**How do I get strain from two sets of lattice parameters?**

I have two unit cells of alpha quartz in hexagonal axes and want the strain between them.

- Reference, 298 K: a₀ = b₀ = 4.9137 Å, c₀ = 5.4047 Å, γ₀ = 120° (compiled values, Sutter 2016).
- Heated to 800 K under load, an assumed model cell: a = 4.99 Å, b = 4.97 Å, c = 5.45 Å, γ = 119.8°.

In both cells c is perpendicular to a and b. What are the Lagrangian strain E, the Eulerian strain e, the principal stretches and V/V₀? Which of them depend on my choice of Cartesian axes?

**Answer**

Assume a homogeneous deformation that carries each reference cell vector into the hot cell vector of the same name, with both cells right-handed.

**Derivation**

Put the cell vectors in the columns of A₀ and A. A material vector keeps its fractional coordinates u, so X = A₀u becomes x = Au. Hence x = FX with F = AA₀⁻¹.

Squared lengths are uᵀG₀u before and uᵀGu after, where G₀ = A₀ᵀA₀ and G = AᵀA. With ΔG = G − G₀,

|x|² − |X|² = uᵀ ΔG u.

The strains are defined by setting this equal to 2XᵀEX = 2xᵀex. Inserting u = A₀⁻¹X or u = A⁻¹x gives

E = ½ A₀⁻ᵀ ΔG A₀⁻¹
e = ½ A⁻ᵀ ΔG A⁻¹

**Metric differences**

- ΔG₁₁ = a² − a₀² = 0.7557 Å²
- ΔG₂₂ = b² − a₀² = 0.5565 Å²
- ΔG₁₂ = ab cos γ + a₀²/2 = −0.2529 Å²
- ΔG₃₃ = c² − c₀² = 0.4917 Å²

**Strain components**

In each state take x along a, z along c, and b in the xy plane with positive y component. Shears are tensor components, half the engineering shear.

Lagrangian:

- E₁₁ = ΔG₁₁/(2a₀²) = 0.0156
- E₂₂ = (ΔG₁₁ + 4ΔG₁₂ + 4ΔG₂₂)/(6a₀²) = 0.0136
- E₁₂ = (ΔG₁₁ + 2ΔG₁₂)/(2√3 a₀²) = 0.00299
- E₃₃ = ΔG₃₃/(2c₀²) = 0.00842

Eulerian:

- e₁₁ = ΔG₁₁/(2a²) = 0.0152
- e₂₂ = (b² cos²γ ΔG₁₁ − 2ab cos γ ΔG₁₂ + a² ΔG₂₂)/(2a²b² sin²γ) = 0.0132
- e₁₂ = (a ΔG₁₂ − b cos γ ΔG₁₁)/(2a²b sin γ) = 0.00281
- e₃₃ = ΔG₃₃/(2c²) = 0.00828

The 13 and 23 components vanish.

**Principal stretches**

The squared stretches λ² are the eigenvalues of FᵀF = A₀⁻ᵀGA₀⁻¹, so det(G − λ²G₀) = 0. With w = λ² − 1 this reads det(ΔG − wG₀) = 0. The c axis separates, leaving

¾a₀⁴w² − a₀²sw + d = 0,

where s = ΔG₁₁ + ΔG₂₂ + ΔG₁₂ = 1.059 Å² and d = ΔG₁₁ΔG₂₂ − ΔG₁₂² = 0.3565 Å⁴. Therefore

w = 2[s ± √(s² − 3d)]/(3a₀²),

which gives λ₁ = 1.0176 and λ₂ = 1.0114. Along c, λ₃ = c/c₀ = 1.0084.

**Volume**

Since V = det A = √(det G),

V/V₀ = √(det G/det G₀) = 2abc sin γ/(√3 a₀²c₀) = 1.0379.

This equals λ₁λ₂λ₃.

**Which results depend on the axes?**

Rotating a cell's Cartesian setting replaces A by QA with QᵀQ = I, and (QA)ᵀ(QA) = G. The same holds for A₀. The stretches and V/V₀ contain only G and G₀, so they do not change. The components of E refer to the axes used for A₀, and those of e to the axes used for A.

The angle θ by which the axes used for A₀ are turned about c, starting from x along a, is varied here, with the reference cell and the assumed hot cell (a = 4.99 Å, b = 4.97 Å, c = 5.45 Å, γ = 119.8°) held fixed. E₁₁, E₂₂ and E₁₂ all change with θ, while the levels (λ₁² − 1)/2 = 0.0178 and (λ₂² − 1)/2 = 0.0115 stay put. E₁₁ and E₂₂ swing between these two levels and reach them where E₁₂ vanishes.

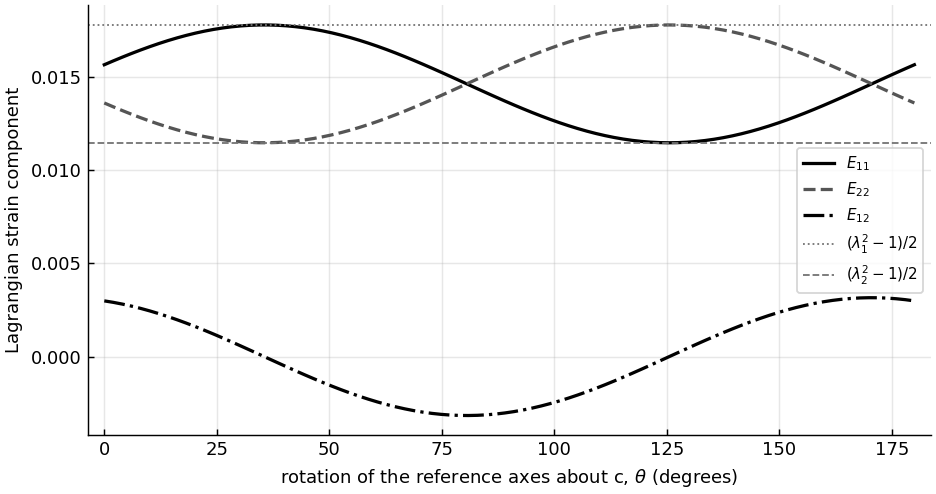

All these strains belong to the assumed hot cell; they are not measured strains of quartz.